\section*{Statement and conventions}

\textbf{Student.} A dissolved molecule has pushed aside solvent that was polarisable too. Which polarisability, then, belongs in the dispersion force between two solutes?

\textbf{Lecturer.} The excess over what the solvent would have supplied. We use Gaussian units, in which a polarisability is a volume, and we leave out retardation, so that the fields obey electrostatics. The media are linear, isotropic and non-magnetic, with local permittivities. We evaluate these at imaginary frequency $\omega=i\xi$, where the permittivity of a passive medium is real, is at least $1$, and tends to $1$ as $\xi\to\infty$. Let the solvent have permittivity $\varepsilon_m$, and a solution with $n$ solute molecules per unit volume have permittivity $\varepsilon$. The excess polarisability is
\begin{equation}\label{eq:def}
\alpha^*(i\xi)=\frac{1}{4\pi}\left.\frac{\partial\varepsilon(i\xi)}{\partial n}\right|_{n=0}.
\end{equation}
We shall show that two solutes at a distance $r$, large compared with their size, have the interaction free energy
\begin{equation}\label{eq:sum}
w(r)=-\frac{C_6}{r^6},\qquad
C_6=6k_BT\,{\sum_{l\ge0}}'\,\frac{\alpha_1^*(i\xi_l)\,\alpha_2^*(i\xi_l)}{\varepsilon_m(i\xi_l)^2}.
\end{equation}
Here $\xi_l=2\pi l k_BT/\hbar$, and the prime gives the term $l=0$ half weight. The frequencies are spaced by $2\pi k_BT/\hbar$, so as $T\to0$ the operation $k_BT\sum'$ becomes $(\hbar/2\pi)\int_0^\infty d\xi$, and
\begin{equation}\label{eq:int}
C_6=\frac{3\hbar}{\pi}\int_0^\infty\frac{\alpha_1^*(i\xi)\,\alpha_2^*(i\xi)}{\varepsilon_m(i\xi)^2}\,d\xi .
\end{equation}

\textbf{Student.} I want to apply this to an ion, and your formula contains no charge.

\textbf{Lecturer.} In a linear system a fixed charge shifts the equilibrium polarisation and leaves the fluctuations about it unchanged. Its static energy is a separate, additive term. By $w$ I mean the part due to the fluctuations.

\section*{First route: diluting two half-spaces}

\textbf{Lecturer.} Fill one half-space with a solution of species 1 and another with a solution of species 2, and separate them by a layer of pure solvent of thickness $L$. In thermal equilibrium, Lifshitz's formula gives the non-retarded interaction free energy per unit area as an integral over the wavenumber $q$ parallel to the faces:
\begin{equation}\label{eq:lif}
G(L)=\frac{k_BT}{2\pi}\,{\sum_{l\ge0}}'\int_0^\infty q\,
\ln\!\left(1-\Delta_1\Delta_2e^{-2qL}\right)dq,
\qquad
\Delta_j=\frac{\varepsilon_j-\varepsilon_m}{\varepsilon_j+\varepsilon_m}.
\end{equation}
Every response function under such a sum is taken at $i\xi_l$. By the definition \eqref{eq:def}, $\varepsilon_j=\varepsilon_m+4\pi n_j\alpha_j^*$ to first order in the density, so to the same order
\begin{equation}\label{eq:delta}
\Delta_j=\frac{2\pi n_j\alpha_j^*}{\varepsilon_m}.
\end{equation}
Expand the logarithm and use $\int_0^\infty q\,e^{-2qL}dq=1/(4L^2)$. The term linear in $\Delta_1\Delta_2$ is
\begin{equation}\label{eq:lin}
-\frac{k_BT}{8\pi L^2}\,{\sum_{l\ge0}}'\,\Delta_1\Delta_2 .
\end{equation}
With \eqref{eq:delta}, the part of $G$ proportional to $n_1n_2$ is therefore
\begin{equation}\label{eq:g12}
G_{12}(L)=-\frac{\pi n_1n_2S}{2L^2},\qquad
S=k_BT\,{\sum_{l\ge0}}'\,\frac{\alpha_1^*\alpha_2^*}{\varepsilon_m^2}.
\end{equation}

\textbf{Student.} Now you will equate that to a sum over pairs. But the logarithm in \eqref{eq:lif} is not linear in either body, so the forces are not pairwise additive.

\textbf{Lecturer.} We expand in the solute densities and keep the solvent to all orders. Hold the solutes at fixed positions and write the free energy as a sum of one-solute terms, two-solute terms, three-solute terms and so on, each evaluated in the solvent. Now average over independent, uniformly distributed positions. A term that involves three solutes acquires three powers of density, and higher terms acquire more. The coefficient of $n_1n_2$ is thus the sum of $w$ over pairs with one member on each side of the gap.

To do that sum, label a pair by its separation $z>L$ normal to the faces. The first member can lie anywhere within a depth $z-L$. The second lies in a plane, where a ring of radius $\rho=\sqrt{r^2-z^2}$ has area $2\pi\rho\,d\rho=2\pi r\,dr$. Hence
\begin{equation}\label{eq:pairs}
G_{12}(L)=n_1n_2\int_L^\infty dz\,(z-L)\int_z^\infty 2\pi r\,w(r)\,dr ,
\end{equation}
which converges if $w$ falls off as a power steeper than $r^{-4}$.

\textbf{Student.} And then you insert $r^{-6}$ and fit the coefficient. That assumes half the answer.

\textbf{Lecturer.} We can invert \eqref{eq:pairs} instead. Two derivatives with respect to $L$ remove the outer integral and leave $n_1n_2\int_L^\infty2\pi r\,w\,dr$. A third gives $G_{12}'''(L)=-2\pi n_1n_2L\,w(L)$. From \eqref{eq:g12}, $G_{12}'''=12\pi n_1n_2S/L^5$, so
\begin{equation}\label{eq:invert}
w(r)=-\frac{G_{12}'''(r)}{2\pi n_1n_2\,r}=-\frac{6S}{r^6}.
\end{equation}
This is \eqref{eq:sum}, with both the power and the coefficient derived.

\textbf{Student.} It is of little use until I can calculate $\partial\varepsilon/\partial n$ for something.

\textbf{Lecturer.} Take a sphere of radius $R$ and permittivity $\varepsilon_s$ in a field that tends to a uniform $E_0$ far away. With $s$ the distance from the centre and $\theta$ the angle from the field, Laplace's equation is solved by
\begin{equation}\label{eq:phi}
\phi_{\rm in}=-E_{\rm in}\,s\cos\theta,\qquad
\phi_{\rm out}=-E_0\,s\cos\theta+\frac{bE_0\cos\theta}{s^2}.
\end{equation}
Continuity of the potential at $s=R$ gives $E_{\rm in}=E_0(1-b/R^3)$. Continuity of the normal displacement gives $\varepsilon_sE_{\rm in}=\varepsilon_mE_0(1+2b/R^3)$. Together they yield
\begin{equation}\label{eq:b}
b=R^3\,\frac{\varepsilon_s-\varepsilon_m}{\varepsilon_s+2\varepsilon_m},\qquad
E_{\rm in}=\frac{3\varepsilon_m}{\varepsilon_s+2\varepsilon_m}\,E_0 .
\end{equation}
The permittivity of the solution is defined through volume averages of displacement and field, $\langle\mathbf D\rangle=\varepsilon\langle\mathbf E\rangle$. The difference $\mathbf D-\varepsilon_m\mathbf E$ vanishes in the solvent and equals $(\varepsilon_s-\varepsilon_m)\mathbf E_{\rm in}$ inside the spheres, which occupy the volume fraction $4\pi nR^3/3$. To first order in $n$ we may put $E_0=\langle E\rangle$, so
\begin{equation}
\varepsilon-\varepsilon_m=\frac{4\pi nR^3}{3}\,(\varepsilon_s-\varepsilon_m)\,\frac{3\varepsilon_m}{\varepsilon_s+2\varepsilon_m}.
\end{equation}
The definition \eqref{eq:def} then gives
\begin{equation}\label{eq:sphere}
\alpha^*=\varepsilon_mR^3\,\frac{\varepsilon_s-\varepsilon_m}{\varepsilon_s+2\varepsilon_m}.
\end{equation}

\section*{Second route: the normal modes of one pair}

\textbf{Student.} You used two infinite bodies to find the force between two molecules, and I had to accept Lifshitz's formula. Can you start with just the two molecules?

\textbf{Lecturer.} Yes. Define the excess polarisation $\mathbf P=(\mathbf D-\varepsilon_m\mathbf E)/4\pi$, which is localised at a solute, and call its volume integral $\mathbf p$. The oscillating fields have no free charge as a source, so $\nabla\cdot\mathbf D=0$, or
\begin{equation}
\varepsilon_m\nabla\cdot\mathbf E=-4\pi\nabla\cdot\mathbf P .
\end{equation}
The solute thus acts as a dipole $\mathbf p$ embedded in uniform solvent. Its potential and field at large distance are
\begin{equation}\label{eq:dip}
\phi=\frac{\mathbf p\cdot\hat{\mathbf r}}{\varepsilon_mr^2},\qquad
\mathbf E=\frac{3\hat{\mathbf r}(\hat{\mathbf r}\cdot\mathbf p)-\mathbf p}{\varepsilon_mr^3}.
\end{equation}
Let an isotropic solute respond to the field $\mathbf E_0$ incident on it with $\mathbf p=a(\omega)\mathbf E_0$. I write $a$ because we have not yet related this coefficient to $\alpha^*$.

Choose one axis along the line of centres. The three Cartesian components decouple, and for each of them
\begin{equation}
p_1=\frac{t\,a_1}{\varepsilon_mr^3}\,p_2,\qquad
p_2=\frac{t\,a_2}{\varepsilon_mr^3}\,p_1,
\end{equation}
with $t=-1$ for the two transverse directions and $t=2$ for the longitudinal one. Free oscillations of the pair occur at the zeros of
\begin{equation}\label{eq:F}
F(\omega)=\prod_{t=-1,-1,2}\left[1-\frac{t^2a_1a_2}{\varepsilon_m^2r^6}\right].
\end{equation}
The field crosses the solvent once in each direction, and each crossing supplies one factor $1/\varepsilon_m$.

\textbf{Student.} Those are real frequencies. I see no reason for imaginary ones to appear.

\textbf{Lecturer.} Assume that solvent and solutes respond as harmonic oscillators with finitely many undamped resonances. Then $F$ is a rational function of $\omega^2$ that tends to $1$ at infinity, so it has as many zeros as poles. Its zeros $\omega_k$ are the modes of the coupled pair, which we take to be stable, $\omega_k^2>0$. Its poles $\Omega_k$ are those of $a_j/\varepsilon_m$. At these frequencies an isolated solute sustains a dipole field without being driven, so they are the modes at infinite separation. Thus
\begin{equation}\label{eq:rational}
F(\omega)=\prod_k\frac{\omega_k^2-\omega^2}{\Omega_k^2-\omega^2}.
\end{equation}
An oscillator of frequency $\omega$ has free energy $k_BT\ln[2\sinh(\hbar\omega/2k_BT)]$. Modes that do not shift with $r$ cancel from the interaction, which leaves
\begin{equation}\label{eq:modes}
w=k_BT\sum_k\ln\frac{\sinh(\hbar\omega_k/2k_BT)}{\sinh(\hbar\Omega_k/2k_BT)}.
\end{equation}
Now use Euler's product $\sinh x=x\prod_{l\ge1}[1+x^2/(\pi l)^2]$. With $x=\hbar\omega/2k_BT$ we have $x/(\pi l)=\omega/\xi_l$, so
\begin{equation}\label{eq:euler}
\ln\frac{\sinh(\hbar\omega_k/2k_BT)}{\sinh(\hbar\Omega_k/2k_BT)}
={\sum_{l\ge0}}'\,\ln\frac{\omega_k^2+\xi_l^2}{\Omega_k^2+\xi_l^2}.
\end{equation}
The prefactor $x$ contributes $\ln(\omega_k/\Omega_k)$, which is the term $l=0$ with its half weight. Summing over $k$ and comparing with \eqref{eq:rational} gives
\begin{equation}\label{eq:logF}
w=k_BT\,{\sum_{l\ge0}}'\,\ln F(i\xi_l).
\end{equation}
The imaginary frequencies have come from the product for the hyperbolic sine. Finally, expand the logarithm of \eqref{eq:F} at large $r$. Since $\sum t^2=1+1+4=6$, the leading term is
\begin{equation}\label{eq:route2}
w=-\frac{6k_BT}{r^6}\,{\sum_{l\ge0}}'\,\frac{a_1a_2}{\varepsilon_m^2}.
\end{equation}

\textbf{Student.} That has the right form, but $a$ describes one molecule and $\alpha^*$ describes a solution. They could differ by a factor of $\varepsilon_m$.

\textbf{Lecturer.} Average the definition of $\mathbf P$ over a dilute solution: $\langle\mathbf D\rangle=\varepsilon_m\langle\mathbf E\rangle+4\pi n\mathbf p$. To first order in $n$ we may put $\mathbf p=a\langle\mathbf E\rangle$. Then $\varepsilon=\varepsilon_m+4\pi na$, so $a=\alpha^*$ and \eqref{eq:route2} is \eqref{eq:sum}. For the sphere, compare the dipole term of $\phi_{\rm out}$ in \eqref{eq:phi} with \eqref{eq:dip}. This gives $p/\varepsilon_m=bE_0$, or $a=\varepsilon_mb$, which is \eqref{eq:sphere} again. The first route obtained it from the field inside the sphere, and this one obtains it from the field outside.

\section*{The sign}

\textbf{Student.} If $\varepsilon_s<\varepsilon_m$, then \eqref{eq:sphere} is negative. A passive object should not polarise against the field.

\textbf{Lecturer.} The sphere's own polarisation, $(\varepsilon_s-1)E_{\rm in}/4\pi$, does not oppose the field. The negative quantity is its difference from the polarisation that solvent would have in the same field. For identical solutes, \eqref{eq:sum} contains $(\alpha^*)^2$, so $C_6\ge0$ whatever the sign of $\alpha^*$. For unlike solutes with $\varepsilon_{s1}>\varepsilon_m>\varepsilon_{s2}$ at all $\xi$, every term is negative and the pair repels.

\textbf{Student.} Then two empty cavities attract, although they contain nothing that could oscillate.

\textbf{Lecturer.} The solvent at their walls oscillates. Take $\varepsilon_s=1$ and a solvent with one resonance, $\varepsilon_m=1+f\omega_0^2/(\omega_0^2-\omega^2)$ with $f>0$. Then
\begin{equation}
\frac{\alpha^*}{\varepsilon_m}=-\frac{gR^3\Omega^2}{\Omega^2-\omega^2},\qquad
g=\frac{f}{3+2f},\qquad \Omega^2=\omega_0^2\left(1+\frac{2f}{3}\right).
\end{equation}
The six zeros of \eqref{eq:F} are at $\omega^2=\Omega^2(1\pm t\,gR^3/r^3)$. Since $\sqrt{1+y}+\sqrt{1-y}-2=-y^2/4+O(y^4)$, the shift of the zero-point energy $\sum\hbar\omega/2$ is $-C_6/r^6$ at leading order, with
\begin{equation}
C_6=\tfrac34\,\hbar\Omega\,g^2R^6 .
\end{equation}
The integral \eqref{eq:int} gives the same value, because $\int_0^\infty(1+\xi^2/\Omega^2)^{-2}d\xi=\pi\Omega/4$.

\section*{An ion near a surface}

\textbf{Student.} My ion is I$^-$ near the surface of water, say in a rinse film on a wafer. Its partner is a whole half-space of air or of semiconductor, and neither is a dilute solution.

\textbf{Lecturer.} Then dilute just one side. Give the other side the permittivity $\varepsilon_w$, and keep $\Delta_w=(\varepsilon_w-\varepsilon_m)/(\varepsilon_w+\varepsilon_m)$ unexpanded. To first order in $n_1$, \eqref{eq:lin} must equal $n_1\int_L^\infty u(z)\,dz$, where $u(z)$ is the free energy of one solute at a distance $z$ from the interface. Inserting \eqref{eq:delta} for $\Delta_1$ and differentiating with respect to $L$ gives
\begin{equation}\label{eq:wall}
u(z)=-\frac{C_3}{z^3},\qquad
C_3=\frac{k_BT}{2}\,{\sum_{l\ge0}}'\,\frac{\alpha^*\Delta_w}{\varepsilon_m}
\;\xrightarrow{\,T\to0\,}\;
\frac{\hbar}{4\pi}\int_0^\infty\frac{\alpha^*\Delta_w}{\varepsilon_m}\,d\xi .
\end{equation}
For the second route, recall that the image of a charge $Q$ in the solvent is $-\Delta_wQ$. A dipole's image, at distance $2z$, therefore returns the field $\tau\Delta_wp/(8\varepsilon_mz^3)$, with $\tau=1,1,2$ for the two parallel components and the normal one. Now $F=\prod_\tau[1-\tau a\Delta_w/(8\varepsilon_mz^3)]$, and since $\sum\tau=4$, the leading term of \eqref{eq:logF} reproduces \eqref{eq:wall}.

\textbf{Student.} For air $\varepsilon_w=1$, so $\Delta_w$ is negative. But $\alpha^*$ can change sign with frequency, so I still cannot tell which way the ion is pushed.

\textbf{Lecturer.} That takes a model. Write each permittivity as
\begin{equation}
\varepsilon(i\xi)=1+\sum_\nu\frac{f_\nu}{1+(\hbar\xi/E_\nu)^2},
\end{equation}
with strengths $f_\nu$ and resonance energies $E_\nu$. All the following parameters are assumed, and the results belong to the model, not to iodide, water or a real wafer. The solvent has a slow resonance of strength 78 at 5~meV and a fast one of strength 1 at 15~eV. The ion is a sphere of radius 2~\AA{} with one resonance of strength 4 at 10~eV. The wafer has one of strength 11 at 5~eV. For comparison, take an empty cavity of the same radius as the ion.

By \eqref{eq:sphere}, the ion has $\alpha^*=-291$~\AA$^3$ at $\xi=0$ and $\alpha^*=5.29$~\AA$^3$ at $\hbar\xi=1$~eV, so the sign does change. Equations \eqref{eq:sum}, \eqref{eq:int} and \eqref{eq:wall} give the following coefficients, positive values meaning attraction.
\begin{center}
\begin{tabular}{llrr}
\hline
Partners & Coefficient & $T\to0$ & $T=300$ K\\
\hline
ion, ion & $C_6$ (eV\,\AA$^6$) & $67.4$ & $68.2$\\
cavity, cavity & $C_6$ (eV\,\AA$^6$) & $37.6$ & $38.2$\\
ion, cavity & $C_6$ (eV\,\AA$^6$) & $-48.9$ & $-47.8$\\
ion, air & $C_3$ (eV\,\AA$^3$) & $-0.831$ & $-0.808$\\
ion, wafer & $C_3$ (eV\,\AA$^3$) & $1.21$ & $1.22$\\
\hline
\end{tabular}
\end{center}
At 300~K the term $l=0$ contributes $0.0229$~eV\,\AA$^3$ to $C_3$ at the air surface, an attraction, but the remaining terms outweigh it. The dispersion force pushes the model ion away from the air and draws it towards the wafer. Taking each interface separately, at $z=1$~nm we find $u=0.808$~meV for air and $u=-1.22$~meV for the wafer.

Why does the term $l=0$ pull the ion towards the air when all the others push it away? The plot shows the summand $\alpha^*\Delta_w/\varepsilon_m$ of \eqref{eq:wall} against $\hbar\xi$ for the model ion at each surface, positive values again meaning attraction: the curve for air is positive only below about 25~meV, where the solvent's slow resonance keeps $\varepsilon_m$ above $\varepsilon_s$. At 300~K the first non-zero frequency already lies at $\hbar\xi_1=162$~meV, so every term with $l\ge1$ repels the ion from the air and attracts it to the wafer.

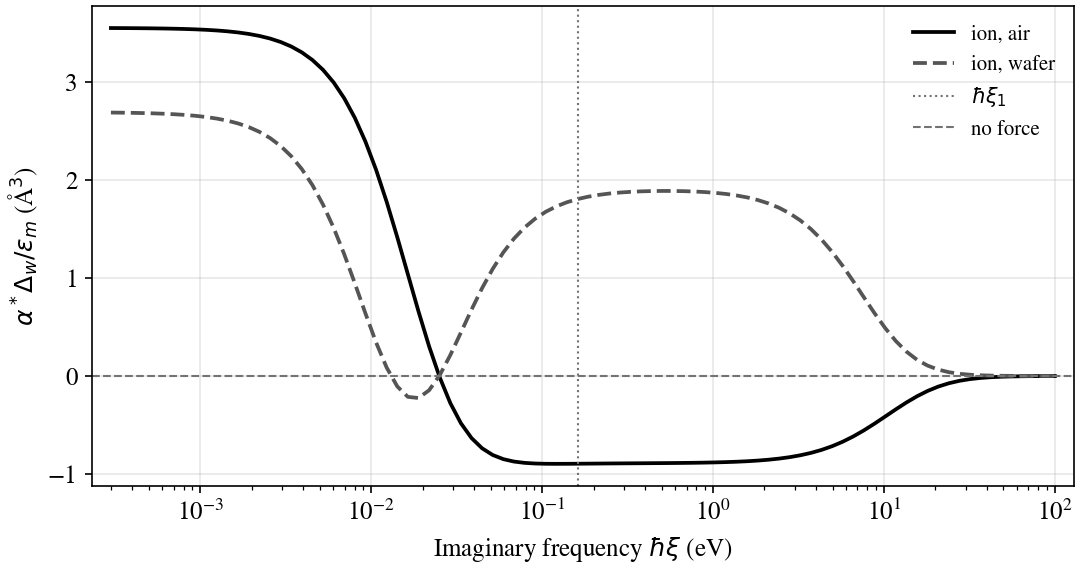

\section*{What each route assumes}

\textbf{Student.} Both routes ended in the same frequency sum. How do I know that they are not one argument written twice?

\textbf{Lecturer.} Compare their premises. The first takes Lifshitz's formula for bodies in thermal equilibrium, a formula that admits absorbing media. It describes each solution by a local permittivity that is differentiable in $n$ at $n=0$. It takes the solutes to be independently and uniformly distributed up to a sharp plane, and their pair energy to decay fast enough for \eqref{eq:pairs} to converge. It reaches \eqref{eq:sum} without a dipole field, a normal mode or a model of the molecule.

The second treats each solute as an isotropic point dipole in a continuous solvent. It takes the responses to be those of undamped harmonic oscillators, and the coupled modes to be stable. It uses neither Lifshitz's formula nor a sum over pairs. A dilute solution enters at its last step, where $a$ is identified with $\alpha^*$.

\textbf{Student.} Then their agreement cannot test whatever they share.

\textbf{Lecturer.} Correct, and the shared premises set the range of the result: thermal equilibrium, linear response, electrostatic fields, a local and isotropic solvent, and distances large compared with the solutes. The integral \eqref{eq:int} adds the limit $T\to0$. The sphere formula \eqref{eq:sphere} adds a uniform, local $\varepsilon_s$ inside a sharp boundary, with unaltered solvent outside it. The surface energy \eqref{eq:wall} adds a flat, sharp interface at a distance $z\gg R$.